# Plane presheath in a low-pressure H₂⁺ source

## Problem

A hydrogen source runs at so low a pressure that ions cross it without collisions. I model it as the plasma between two large parallel walls and take H₂⁺ as the sole ion. Fast primary electrons ionise the gas and so set the shape of the ion source; their own charge density is left out of the model.

Given data:

| Quantity | Value |
|---|---|
| Wall separation $2l$ | 10 cm |
| Electron temperature $T_e$, as an energy | 4 eV |
| Midplane electron density $n_0$ | 10¹⁶ m⁻³ |
| Mass $M$ of H₂⁺ | 2.016 amu |
| Wall potential below the midplane, $V_w$ | 40 V |

I want:

1. the potential drop from the midplane to the sheath edge, the density there, and the ion flux and current density to each wall;
2. the ionisation rate that sustains this plasma, and the potential profile, for a uniform source and for a source $S\propto 1-x^2/l^2$;
3. the lowest, mean and highest energy of the ions that strike the wall.

## Premises and conventions

I put $x=0$ at the midplane and work in $0\le x\le l$. The potential is $\phi(x)$ with $\phi(0)=0$, and I use the positive variable

$$\eta=-\frac{e\phi}{T_e},\qquad c_s=\sqrt{\frac{T_e}{M}},\qquad v_0=\sqrt{\frac{2T_e}{M}}=\sqrt2\,c_s .$$

The electrons follow the Boltzmann relation $n_e=n_0e^{-\eta}$. Ions are born at rest at the rate $S(x)$ per volume. I require $S$ to be symmetric, bounded, and positive for $|x|<l$. The sheath is thin: I take the limit $\lambda_D/l\to0$, with $\lambda_D=\sqrt{\varepsilon_0T_e/(n_0e^2)}$. For the data, $\lambda_D$ is 0.149 mm and $\lambda_D/l$ is 0.00297.

## Solution

### From quasineutrality to the flux

I look for a potential that falls steadily from the midplane to the wall. An ion born at $x'$ then reaches $x>x'$ with speed $v_0\sqrt{\eta-\eta'}$. The ions born in $dx'$ carry the flux $S\,dx'$, so they add $S\,dx'/(v_0\sqrt{\eta-\eta'})$ to the density at $x$. I define

$$g(\eta)=\frac{S}{n_0v_0}\frac{dx}{d\eta},$$

and $n_i=n_e$ becomes an Abel equation:

$$\int_0^\eta\frac{g(\eta')}{\sqrt{\eta-\eta'}}\,d\eta'=e^{-\eta}.$$

To invert it, I multiply by $1/\sqrt{\zeta-\eta}$ and integrate over $\eta$ from 0 to $\zeta$. On the left I exchange the order of integration. The inner integral is

$$\int_{\eta'}^{\zeta}\frac{d\eta}{\sqrt{(\zeta-\eta)(\eta-\eta')}}=\pi,$$

as the substitution $\eta=\eta'+(\zeta-\eta')\sin^2\theta$ shows. On the right I put $\eta=\zeta-u^2$. The result is

$$\pi\int_0^\zeta g\,d\eta'=2e^{-\zeta}\int_0^{\sqrt\zeta}e^{u^2}du=2D(\sqrt\zeta),\qquad D(y)=e^{-y^2}\int_0^y e^{u^2}du .$$

$D$ is the Dawson function. Since $S\,dx=n_0v_0\,g\,d\eta$, the ion flux at the point with potential $\eta$ is

$$\Gamma(\eta)=\int_0^xS\,dx'=\frac{2}{\pi}\,n_0v_0\,D(\sqrt\eta)=\frac{2\sqrt2}{\pi}\,n_0c_s\,D(\sqrt\eta).$$

The shape of $S$ has dropped out. It decides where a given potential lies, while the flux at that potential is fixed by $n_0$, $T_e$ and $M$.

### Where the quasineutral plasma ends

Differentiating the definition gives $D'=1-2yD$, and hence $D''=-2D-2yD'$. At a stationary point with $y>0$ this is $D''=-2D<0$, so every stationary point is a maximum and there can be at most one. There is one: if $D$ kept rising, $2yD$ would exceed 1 and make $D'$ negative. I call it $y_s$, and set $\eta_s=y_s^2$ and $D_s=D(y_s)$. It obeys

$$2y_sD(y_s)=1 .$$

A positive source makes $\Gamma$ grow with $x$, so the quasineutral solution cannot pass $\eta_s$. I still have to show that it does not stop sooner.

Suppose that it stops at $\eta_1<\eta_s$. The thin sheath adds no ions in the limit, so beyond $\eta_1$ the ion density keeps the contributions from $0<\eta'<\eta_1$ alone. The function $g=(2/\pi)\,dD(\sqrt\eta)/d\eta$ satisfies the Abel equation at every $\eta>0$, because the Abel operator is injective and the inversion can be reversed. Subtracting the two expressions gives

$$\frac{n_i-n_e}{n_0}=-\int_{\eta_1}^{\eta}\frac{g(\eta')}{\sqrt{\eta-\eta'}}\,d\eta' .$$

Just beyond $\eta_1$ we have $g>0$, and the net charge is negative. With $z=x/\lambda_D$, Poisson's equation is $d^2\eta/dz^2=(n_i-n_e)/n_0$. The plasma field vanishes on this scale, so one integration gives

$$\frac12\left(\frac{d\eta}{dz}\right)^2=\int_{\eta_1}^{\eta}\frac{n_i-n_e}{n_0}\,d\eta'' .$$

The right side would be negative, which is impossible. If instead $\eta_1=\eta_s$, then $g<0$ beyond the edge, the charge is positive, and the potential can go on falling to the wall. The sheath edge is therefore at the maximum of $D$.

The scaled ion flux $\Gamma/(n_0c_s)$ from the quasineutral formula is plotted against $\sqrt\eta$; in these variables the curve holds for any $n_0$, $T_e$, $M$ and permitted source shape. It rises from zero at the midplane to its maximum at the sheath edge. The falling part beyond the edge would need a negative source, so the plasma does not follow it.

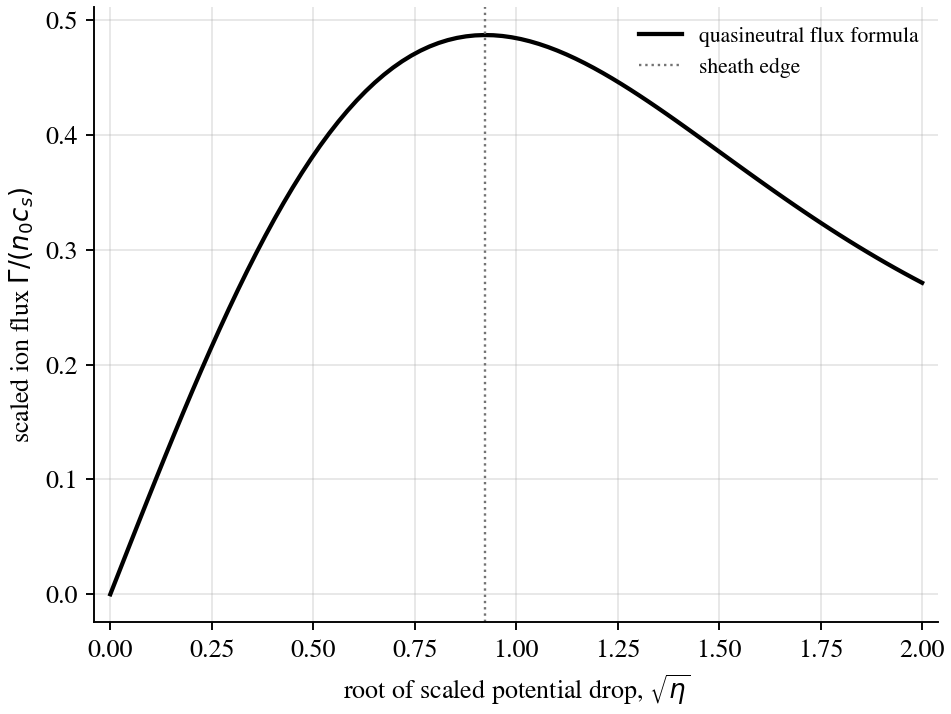

### Part 1: drop, density and flux

The root of $2yD(y)=1$ is $y_s=$ 0.9241, which gives $\eta_s=$ 0.8540 and $D_s=$ 0.5410. In general form,

$$e|\phi_s|=\eta_sT_e,\qquad n_s=n_0e^{-\eta_s},\qquad \Gamma_s=\frac{2\sqrt2}{\pi}D_s\,n_0c_s .$$

The two coefficients are $n_s/n_0=$ 0.426 and $\Gamma_s/(n_0c_s)=$ 0.487.

For the source, I first need the speed $c_s=\sqrt{T_e/M}$. With $T_e=$ 6.41 × 10⁻¹⁹ J and $M=$ 3.35 × 10⁻²⁷ kg it is 1.38 × 10⁴ m/s. Then:

- Potential drop to the sheath edge: 0.854 × 4 V = 3.42 V.
- Density at the sheath edge: 0.426 × 10¹⁶ m⁻³ = 4.26 × 10¹⁵ m⁻³.
- Ion flux to each wall: 0.487 × 10¹⁶ m⁻³ × 1.38 × 10⁴ m/s = 6.74 × 10¹⁹ m⁻² s⁻¹.
- Ion current density: $J=e\Gamma_s=$ 10.8 A/m².

I check the factors by momentum balance. Ions are born without momentum, and the field pushes them with the force density $en_iE=-T_e\,dn_e/dx$. Their momentum flux at the sheath edge must therefore equal $T_e(n_0-n_s)$. Summed over birth points, with $y=\sqrt{\eta'}$, it is

$$P_s=\int Mv\,d\Gamma=\frac{4}{\pi}n_0T_e\int_0^{y_s}(1-2yD)\sqrt{\eta_s-y^2}\,dy .$$

The integral gives 0.003681 Pa, and $T_e(n_0-n_s)$ gives 0.003681 Pa.

### Part 2: ionisation rate and potential profile

All ions born in the half gap reach its wall, so $\int_0^lS\,dx=\Gamma_s$. With $\xi=x/l$:

- Uniform source: $S_0=\Gamma_s/l=$ 1.35 × 10²¹ m⁻³ s⁻¹.
- Source $S=S_1(1-\xi^2)$: the integral is $2S_1l/3$, so $S_1=3\Gamma_s/(2l)=$ 2.02 × 10²¹ m⁻³ s⁻¹ at the midplane.

The profile follows from the fraction $F$ of ions born between the midplane and $x$:

$$\frac{D(\sqrt\eta)}{D_s}=F(\xi),\qquad F=\xi\ \text{(uniform)},\qquad F=\frac{3\xi-\xi^3}{2}\ \text{(peaked)} .$$

I solve for $\eta$ on the rising branch $0\le\sqrt\eta\le y_s$ and convert with $\phi=-\eta T_e/e$:

| $x/l$ | $\phi$ in V, uniform source | $\phi$ in V, peaked source |
|---|---|---|
| 0 | 0 | 0 |
| 1/4 | −0.0750 | −0.167 |
| 1/2 | −0.326 | −0.696 |
| 3/4 | −0.879 | −1.69 |
| 1, sheath edge | −3.42 | −3.42 |

The peaked source moves the potential drop towards the midplane. The end value, and with it $n_s$ and $\Gamma_s$, is the same for both.

### Part 3: ion energies at the wall

An ion born at $\eta'$ hits the wall with energy $E=eV_w-\eta'T_e$. Births at the midplane give the upper limit and births at the sheath edge the lower one:

$$eV_w-\eta_sT_e\le E\le eV_w .$$

For the mean I need the average of $\eta'$ over all births. With $y=\sqrt{\eta'}$, the fraction born in $dy$ is $D'(y)\,dy/D_s$. Integrating by parts and using $2yD=1-D'$,

$$\langle\eta'\rangle=\frac1{D_s}\int_0^{y_s}y^2D'\,dy=\eta_s-\frac{1}{D_s}\int_0^{y_s}2yD\,dy=\eta_s-\frac{y_s-D_s}{D_s}.$$

At the maximum $D_s=1/(2y_s)$, so $y_s/D_s=2\eta_s$ and

$$\langle\eta'\rangle=1-\eta_s,\qquad \langle E\rangle=eV_w-(1-\eta_s)T_e .$$

The numbers are:

- Lowest energy: 40 eV − 0.854 × 4 eV = 36.6 eV.
- Mean energy: 40 eV − 0.146 × 4 eV = 39.4 eV.
- Highest energy: 40 eV.

The mean lies closer to the upper limit than to the lower one, since $1-\eta_s<\eta_s/2$. The width of the energy range is $\eta_sT_e=$ 3.42 eV. It does not depend on the wall bias or on the source profile within the stated premises.